# Inferring full well, read noise and the allowed gain ratio from the signal-to-noise dip of a dual-gain pixel

**Question**

I am working through an exercise on a phone-camera pixel with two conversion gains. In high gain, a small capacitance converts the photoelectrons to a voltage. In low gain, a larger capacitance is switched in, and the voltage per electron falls by a factor $R$. The readout changes from high to low gain when the signal reaches the top of the high-gain range, at $N$ electrons. The test pixel has four selectable capacitors, so $R$ can be set to four values.

At the switching signal I have the drop in signal-to-noise ratio (SNR) from high to low gain, at equal exposure:

| Gain ratio $R$ | SNR drop $d$ (dB) |
|---|---|
| 4 | 0.06 |
| 8 | 0.19 |
| 12 | 0.45 |
| 16 | 0.76 |

Each drop has a standard error of 0.01 dB. The high-gain SNR at the same signal is $s=$ 34.78 dB, with a standard error of 0.02 dB. Decibels are $20\log_{10}$ of the SNR, and the SNR is the mean signal divided by the temporal standard deviation. All these values were made for the exercise and rounded as data are. The errors are Gaussian and independent: each row has its own high-gain and low-gain frames, and $s$ comes from a further set.

I am told to assume that the readout adds the same voltage noise in both modes. I know neither $N$ nor the high-gain read noise $r$ in electrons. Can I get both from these readings? What is the largest $R$ that keeps the drop within 0.5 dB, and how do the errors carry through?

**Answer**

Yes. The four drops fix one combination of $N$ and $r$, and the high-gain SNR separates the two. The allowed gain ratio follows from the drops by themselves.

## From the noise to a straight line

Let high gain give $G$ volts per electron, and let the readout add a voltage noise of standard deviation $v$. Three premises enter:

- The electron number has Poisson statistics, so its variance equals its mean $N$.
- The readout noise is independent of the electron number, and $v$ is the same in both modes.
- Both modes respond linearly at the switching signal, and neither clips the noise there. Offsets have been subtracted, and other noise sources are left out of the model.

In high gain the mean output is $GN$ and its variance is $G^2N+v^2$. Dividing the variance by $G^2$ refers it to electrons:

$$\sigma_H^2=N+r^2,\qquad r=\frac{v}{G}.$$

In low gain the conversion is $G/R$. The same voltage noise therefore corresponds to $v/(G/R)=Rr$ electrons, and

$$\sigma_L^2=N+R^2r^2.$$

The mean signal is $N$ electrons in both modes. The SNR ratio is thus $\sigma_L/\sigma_H$, and its square is the jump in noise power,

$$D=\frac{\sigma_L^2}{\sigma_H^2}=\frac{N+R^2r^2}{N+r^2}.$$

Since $20\log_{10}(\sigma_L/\sigma_H)=10\log_{10}D$, a drop of $d$ decibels means $D=10^{d/10}$.

Now subtract 1:

$$D-1=\frac{(R^2-1)r^2}{N+r^2}=b\,(R^2-1),\qquad b=\frac{r^2}{N+r^2}.$$

With $x=R^2-1$ and $y=D-1$, the model is a straight line through the origin, $y=bx$. The slope $b$ is the share of read noise in the high-gain noise power at the switch.

This form also shows what the drops leave open. If $N$ and $r^2$ are multiplied by the same factor, $b$ stays the same, and so does every drop. More capacitors would sharpen $b$, but they could not separate $N$ from $r$.

## Fitting the slope

An error $\delta d$ in decibels becomes an error in $y$ through the derivative of $10^{d/10}$:

$$\delta y=\lambda D\,\delta d,\qquad \lambda=\frac{\ln 10}{10}.$$

The standard error of $y_i$ is therefore $\lambda D_i\sigma_d$, where $\sigma_d$ is the quoted error of a drop. Weighted least squares minimises

$$\sum_i w_i(y_i-bx_i)^2,\qquad w_i=\frac{1}{D_i^2}.$$

Setting the derivative with respect to $b$ to zero gives

$$\hat b=\frac{\sum_i w_ix_iy_i}{A},\qquad A=\sum_i w_ix_i^2.$$

The data then read:

| $R$ | $x$ | $y$ | standard error of $y$ | $\hat b x$ |
|---|---|---|---|---|
| 4 | 15 | 0.0139 | 0.0023 | 0.0113 |
| 8 | 63 | 0.0447 | 0.0024 | 0.0474 |
| 12 | 143 | 0.1092 | 0.0026 | 0.1075 |
| 16 | 255 | 0.1912 | 0.0027 | 0.1917 |

The slope is $\hat b=$ 7.52 × 10⁻⁴.

For its error, the weights may be held fixed. They do depend on the measured $D_i$, but

$$\frac{\partial\hat b}{\partial w_i}=\frac{x_i(y_i-\hat bx_i)}{A},$$

which vanishes for data on the line. To first order about such data, the errors therefore enter through $y_i$ alone. Adding the independent contributions in quadrature,

$$\sigma_b^2=\sum_i\left(\frac{w_ix_i}{A}\right)^2\lambda^2D_i^2\sigma_d^2
=\frac{\lambda^2\sigma_d^2}{A^2}\sum_i w_ix_i^2
=\frac{\lambda^2\sigma_d^2}{A}.$$

This gives $\sigma_b=$ 8.94 × 10⁻⁶, or 1.19 percent of the slope.

The rows contribute very unequally. A single drop, used alone, gives $b=y/x$ with relative error

$$\frac{\sigma_b}{b}=\lambda\sigma_d\,\frac{D}{D-1},$$

which falls as the drop grows. It is 16.8 percent for the first row and 1.43 percent for the last. In the sum $A$, the last row supplies 69.1 percent and the first 0.33 percent.

## Does the line fit?

Four readings and one fitted parameter leave three degrees of freedom. The misfit is

$$\chi^2=\sum_i\frac{(y_i-\hat bx_i)^2}{\lambda^2D_i^2\sigma_d^2}=\;$$ 2.94.

For Gaussian errors and a correct linear model, its mean is 3 and its standard deviation is $\sqrt6$, so the value found lies within one standard deviation of the mean. The probability of a misfit at least this large is

$$p=\operatorname{erfc}\sqrt{\chi^2/2}+\sqrt{\frac{2\chi^2}{\pi}}\,e^{-\chi^2/2},$$

which equals 0.40. The drops give no reason to reject the line.

## Separating full well from read noise

The high-gain SNR at the switch supplies the second equation. Write its square as $P=10^{s/10}$. Then

$$P=\frac{N^2}{N+r^2}=N(1-b),$$

because $1-b=N/(N+r^2)$. Hence

$$N=\frac{P}{1-b}.$$

The definition of $b$ also gives $r^2=Nb/(1-b)$, so

$$r=\frac{\sqrt{Pb}}{1-b}.$$

Inserting the readings gives $N=$ 3008 electrons and $r=$ 1.50 electrons.

To carry the errors through, take logarithms and differentiate:

$$\frac{\delta N}{N}=\frac{\delta P}{P}+\frac{\delta b}{1-b},$$

$$\frac{\delta r}{r}=\frac12\left[\frac{\delta P}{P}+\frac{1+b}{b(1-b)}\,\delta b\right].$$

The first term in each line comes from the SNR reading, with $\delta P/P=\lambda\,\delta s$. The readings of $s$ and $d$ are independent, so the variances add:

$$\left(\frac{\sigma_N}{N}\right)^2=\lambda^2\sigma_s^2+\frac{\sigma_b^2}{(1-b)^2},$$

$$\left(\frac{\sigma_r}{r}\right)^2=\frac14\left[\lambda^2\sigma_s^2+\frac{(1+b)^2\sigma_b^2}{b^2(1-b)^2}\right].$$

The results are:

- **Full well in high gain:** $N=$ 3008 electrons, with a standard error of 14 electrons.
- **Read noise in high gain:** $r=$ 1.50 electrons, with a standard error of 0.0096 electrons.

The drops account for 87 percent of the variance of $r$, and the SNR reading for the rest. To improve $N$, reduce the error of $s$: the drops supply a fraction 3.8 × 10⁻⁶ of the variance of $N$.

## The largest allowed gain ratio

Let the permitted drop be $d_*$, so that the permitted noise-power jump is $D_*=10^{d_*/10}$. The requirement $D\le D_*$ reads

$$b(R^2-1)\le D_*-1.$$

Dividing by the positive $b$ gives

$$R^2\le1+\frac{D_*-1}{b}.$$

Since $1/b=1+N/r^2$, this is the same as

$$\boxed{R^2\le D_*+(D_*-1)\frac{N}{r^2}}$$

For a drop of 0.5 dB, the limit is $R_{\max}=$ 12.8.

The plot below shows the four measured drops with the fitted model, $d=10\log_{10}[1+\hat b(R^2-1)]$, at the fixed slope $\hat b=$ 7.52 × 10⁻⁴. The curve rises through the permitted drop at $R_{\max}$, between the readings at $R=$ 12 and $R=$ 16.

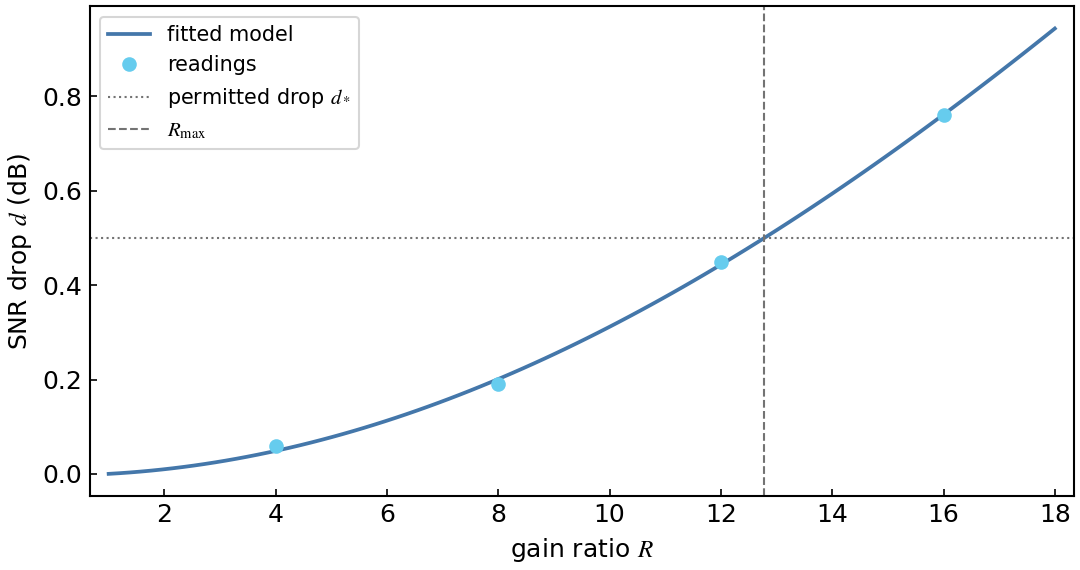

The first form is the better one for errors, because it contains $b$ alone. Differentiating $R_{\max}^2=1+(D_*-1)/b$ gives

$$2R_{\max}\,\delta R_{\max}=-\frac{D_*-1}{b^2}\,\delta b=-(R_{\max}^2-1)\frac{\delta b}{b},$$

and therefore

$$\sigma_{R_{\max}}=\frac{R_{\max}^2-1}{2R_{\max}}\,\frac{\sigma_b}{b}.$$

The standard error is 0.076. The error of $s$ does not enter.

There is a trap in the boxed form. The estimates of $N$ and $r$ share the errors of both $P$ and $b$, so they are correlated. Multiplying their error expressions and averaging gives the covariance

$$\frac{\operatorname{cov}(N,r)}{Nr}=\frac12\left[\lambda^2\sigma_s^2+\frac{1+b}{b(1-b)^2}\,\sigma_b^2\right],$$

which corresponds to a correlation coefficient of 0.36. The relative variance of $N/r^2$ is

$$\left(\frac{\sigma_N}{N}\right)^2+4\left(\frac{\sigma_r}{r}\right)^2-4\,\frac{\operatorname{cov}(N,r)}{Nr}
=\frac{\sigma_b^2}{b^2(1-b)^2}.$$

The SNR error cancels, as it must. If you drop the covariance, you get a standard error of 0.086 for $R_{\max}$, which is too large.

To leave a margin, you can choose a ratio two standard errors below the estimate, here 12.6. With Gaussian errors to first order, this rule exceeds the true limit with probability $\tfrac12\operatorname{erfc}\sqrt2$, or 2.3 percent.

## What if the voltage noise differs between the modes?

The equal-noise premise deserves its own error analysis. Suppose the low-gain voltage noise is $\kappa v$. The low-gain read noise is then $\kappa Rr$ electrons, and the line becomes

$$y=b(\kappa^2R^2-1)=b\kappa^2x+b(\kappa^2-1).$$

A common scale error in your gain ratios has the same effect: if each true ratio is $\kappa$ times the reported one, the same formula results.

Take an assumed value $\kappa=$ 1.05. Refitting the drops with $x_i$ replaced by $\kappa^2R_i^2-1$ lowers the inferred read noise to 1.43 electrons. This shift is 7.5 times the statistical standard error of $r$.

The misfit would not warn you. For error-free drops with this $\kappa$, a line of slope $b\kappa^2$ through the origin misses each point by the constant $b(\kappa^2-1)$. The best line through the origin does at least as well. With the weights held fixed, the residuals are linear in the errors of $y_i$, whose zero mean removes the cross term between error and mismatch from the average of $\chi^2$. The mismatch therefore adds at most

$$\frac{b^2(\kappa^2-1)^2}{\lambda^2\sigma_d^2}\sum_i w_i$$

to the mean of $\chi^2$. With the refitted $b$, this bound is 0.0031. To fix $\kappa$ within this model, measure the output noise in both modes without light. The electron term is then absent, and the ratio of the two voltage noises is $\kappa$.

The allowed ratio behaves differently. With $\kappa$ included, the limit on the reported ratio is

$$R_{\max}=\frac1\kappa\sqrt{1+\frac{D_*-1}{b}}.$$

Using the refitted $b$, it moves by 3.7 × 10⁻⁴, which is less than a hundredth of its statistical error. The fit adjusts $b$ so that the product $b\kappa^2$ continues to match the measured drops, and that product sets the limit apart from the small constant term. Thus the inferred read noise depends on the equal-noise premise much more strongly than the allowed gain ratio does.

## Checking a round design value

Suppose the pixel was designed for $N=$ 3000 electrons and $r=$ 1.5 electrons. Because the estimates of $N$ and $r$ are correlated, test the pair through the independent quantities $b$ and $s$. The design pair predicts $b_0=$ 7.49 × 10⁻⁴ and $s_0=$ 34.77 dB. The joint distance is

$$Q=\frac{(\hat b-b_0)^2}{\sigma_b^2}+\frac{(s-s_0)^2}{\sigma_s^2}=\;$$ 0.43.

For two independent Gaussian errors, the probability of a distance at least this large is $e^{-Q/2}=$ 0.81. Your readings are therefore compatible with the design pair. Put into the boxed condition, that pair allows a gain ratio of 12.8, which lies within one standard error of the value inferred from the drops.